# Velocity, length and Kramers–Henneberger forms for one driven oscillator

## General statement

A nonrelativistic, spinless particle of mass $m$ and charge $q$ moves in a potential $V(\mathbf r)$ and a classical light field. We use SI units and the dipole approximation: the vector potential $\mathbf A(t)$ is independent of position, and $\mathbf E=-\dot{\mathbf A}$. The velocity form of the Hamiltonian is

$$H_V=\frac{(\mathbf p-q\mathbf A)^2}{2m}+V(\mathbf r).$$

For unitary $U(t)$, the state $U\psi$ evolves under $UHU^\dagger+i\hbar\dot UU^\dagger$. The operator $U_L=e^{-iq\mathbf A\cdot\mathbf r/\hbar}$ sends $\mathbf p$ to $\mathbf p+q\mathbf A$ and adds $q\dot{\mathbf A}\cdot\mathbf r$, giving the length form

$$H_L=\frac{p^2}{2m}+V(\mathbf r)-q\mathbf E\cdot\mathbf r .$$

Next define

$$U_{KH}=e^{i(\boldsymbol\alpha\cdot\mathbf p+\Theta)/\hbar},\qquad \dot{\boldsymbol\alpha}=-\frac{q\mathbf A}{m},\qquad \dot\Theta=\frac{q^2A^2}{2m}.$$

Since $m\ddot{\boldsymbol\alpha}=q\mathbf E$, the displacement $\boldsymbol\alpha$ follows a free classical charge. This operator sends $\mathbf r$ to $\mathbf r+\boldsymbol\alpha$ and adds $-\dot{\boldsymbol\alpha}\cdot\mathbf p-\dot\Theta$, which cancels both field terms of $H_V$. What remains is the Kramers–Henneberger (KH) form

$$H_{KH}=\frac{p^2}{2m}+V(\mathbf r+\boldsymbol\alpha).$$

For linear polarization along $x$, take $A=-(E_0/\omega)\sin\omega t$, so that $E=E_0\cos\omega t$. Choosing zero mean for $\alpha$ and $\Theta(0)=0$ gives

$$\alpha=-\frac{qE_0}{m\omega^2}\cos\omega t,\qquad \Theta=U_p\left(t-\frac{\sin2\omega t}{2\omega}\right).$$

The quiver amplitude and the mean energy removed by the phase, called the ponderomotive energy, are

$$\alpha_0=\frac{|q|E_0}{m\omega^2},\qquad U_p=\frac{q^2E_0^2}{4m\omega^2}.$$

A Floquet state is $e^{-i\varepsilon t/\hbar}$ times a state of period $2\pi/\omega$; its quasienergy $\varepsilon$ is defined modulo $\hbar\omega$. Now $U_L$ is periodic, whereas $U_{KH}$ is $e^{iU_pt/\hbar}$ times a periodic operator. Corresponding Floquet states therefore obey

$$\varepsilon_L=\varepsilon_V,\qquad \varepsilon_{KH}=\varepsilon_V-U_p. \tag{1}$$

## One mode, solved in each form

The derivation uses $[x,p]=i\hbar$. Finite matrices cannot satisfy this relation, because their commutator has zero trace. We therefore keep one coordinate with all its levels and choose $V=m\Omega^2x^2/2$, with $\Omega\ne\omega$. The field-free Hamiltonian $H_0$ has eigenfunctions $\phi_n$ and energies $\varepsilon_n^0=(n+\tfrac12)\hbar\Omega$. All three forms have the structure

$$H=H_0+u(t)\,p-f(t)\,x+C(t).$$

| Form | $u$ | $f$ | $C$ |
|---|---|---|---|
| Velocity | $\dot\alpha$ | $0$ | $m\dot\alpha^2/2$ |
| Length | $0$ | $m\ddot\alpha$ | $0$ |
| KH | $0$ | $-m\Omega^2\alpha$ | $m\Omega^2\alpha^2/2$ |

To solve each without using the transformations, insert

$$\psi_n=e^{i[P(x-X)+S-\varepsilon_n^0t]/\hbar}\,\phi_n(x-X) \tag{2}$$

into the Schrödinger equation, with $X$, $P$ and $S$ functions of time. Matching the coefficients of $\phi_n'$, $(x-X)\phi_n$ and $\phi_n$ gives

$$\dot X=\frac Pm+u,\qquad \dot P=f-m\Omega^2X,\qquad \dot S=\frac{P^2}{2m}-\frac{m\Omega^2X^2}{2}+fX-C.$$

Thus $\ddot X+\Omega^2X=f/m+\dot u$. Take the solution oscillating at $\omega$, and abbreviate

$$\eta=\frac{\omega^2}{\Omega^2-\omega^2}.$$

With $m\dot\alpha^2=4U_p\sin^2\omega t$, $m\omega^2\alpha^2=4U_p\cos^2\omega t$ and $S(0)=0$, the last equation integrates to

$$S=U_p\left(bt+g\,\frac{\sin2\omega t}{2\omega}\right).$$

| Form | $X$ | $P$ | $b$ | $g$ |
|---|---|---|---|---|
| Velocity | $-\eta\alpha$ | $-(1+\eta)m\dot\alpha$ | $\eta$ | $-\eta(3+2\eta)$ |
| Length | $-\eta\alpha$ | $-\eta m\dot\alpha$ | $\eta$ | $\eta(1-2\eta)$ |
| KH | $-(1+\eta)\alpha$ | $-(1+\eta)m\dot\alpha$ | $1+\eta$ | $-(1+\eta)(1+2\eta)$ |

## Comparison with the general statement

Acting on (2), $U_L$ leaves $X$ unchanged, adds $-qA=m\dot\alpha$ to $P$, and adds to $S$ the amount

$$-qAX_V=4\eta U_p\frac{\sin2\omega t}{2\omega}.$$

The table reproduces these changes, with $b_L=b_V$ and $g_L-g_V=4\eta$.

Likewise $U_{KH}$ subtracts $\alpha$ from $X$, leaves $P$ unchanged and adds $\Theta$ to $S$. The table agrees, with $b_{KH}-b_V=1$ and $g_{KH}-g_V=-1$.

The separately computed wavefunctions are thus related by $U_L$ and $U_{KH}$, phases included. The $\psi_n$ form an orthonormal basis at each time, so the equivalence extends to every solution. Their quasienergies are $\varepsilon_n^0-bU_p$, or

$$\varepsilon_V=\varepsilon_L=\varepsilon_n^0-\frac{q^2E_0^2}{4m(\Omega^2-\omega^2)},\qquad \varepsilon_{KH}=\varepsilon_V-U_p,$$

which confirms (1).

Observables transform with the states. The laboratory position is $x$ in the velocity and length forms and $x+\alpha$ in the KH form. Its mean is $-\eta\alpha$ in all three.

## Numbers for hydrogen

Take an electron ($q=-e$, $m=m_e$) bound to a fixed proton, in light of wavelength 800 nm and intensity $I=c\epsilon_0E_0^2/2$ equal to 10¹⁴ W/cm². The photon energy is 1.55 eV and the field amplitude is 27.4 V/nm. Then $\alpha_0$ is 0.871 nm, or 16.5 Bohr radii, and $U_p$ is 5.98 eV. Neither depends on $V$, so both hold for the Coulomb potential.

For the oscillator we assume a spacing $\hbar\Omega$ of 10.2 eV, the rounded $1s$–$2p$ interval of the Coulomb problem, $3/8$ of a hartree. This gives $\eta$ = 0.0236. The following values belong to the oscillator model.

The last column is the overlap $W=|\langle\phi_0|\psi_0\rangle|^2$ at $\omega t=\pi/2$. There $X=0$, and the Gaussian integral gives $W=\exp[-P^2/(2m\hbar\Omega)]$.

| Form | Amplitude of $X$ (nm) | $\varepsilon-\varepsilon_n^0$ (eV) | $W$ |
|---|---|---|---|
| Velocity | 0.0206 | −0.141 | 0.2929 |
| Length | 0.0206 | −0.141 | 0.9993 |
| KH | 0.891 | −6.12 | 0.2929 |

The overlaps differ although the physical state is the same, because the untransformed projector $|\phi_0\rangle\langle\phi_0|$ represents different measurements in the velocity and length forms. The measurement that projects onto $\phi_0$ in the length form projects onto $U_L^\dagger\phi_0$ in the velocity form, and its probability is 0.9993 in both.

Compared with the length form, the velocity and KH forms lose their overlap with the untransformed $\phi_0$ at much lower intensity, as the plot of $W$ against $I$ shows for a fixed wavelength of 800 nm and $\hbar\Omega$ = 10.2 eV. Both curves decay exponentially with $I$, but their exponents differ by the factor $(1+\eta)^2/\eta^2=(\Omega/\omega)^4$, about 1900. The velocity and KH overlap has therefore fallen to one half at 5.6 × 10¹³ W/cm², where the length overlap for the same physical state is still 0.9996.

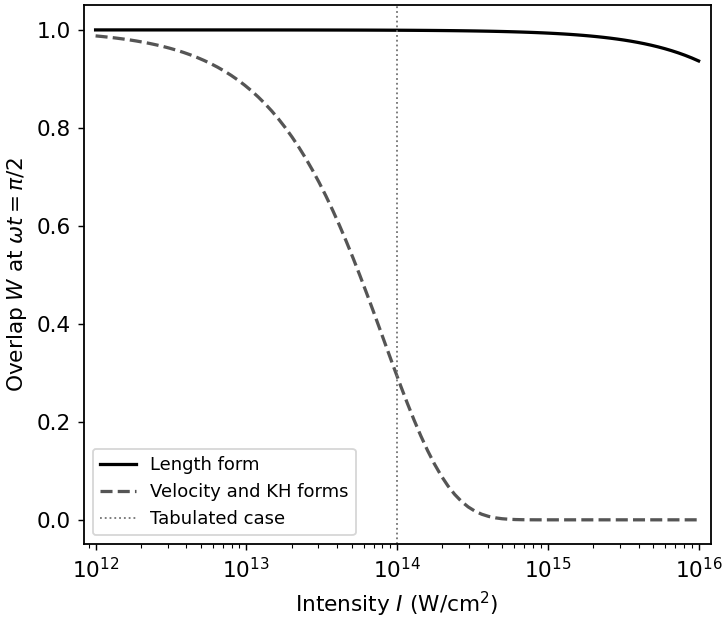

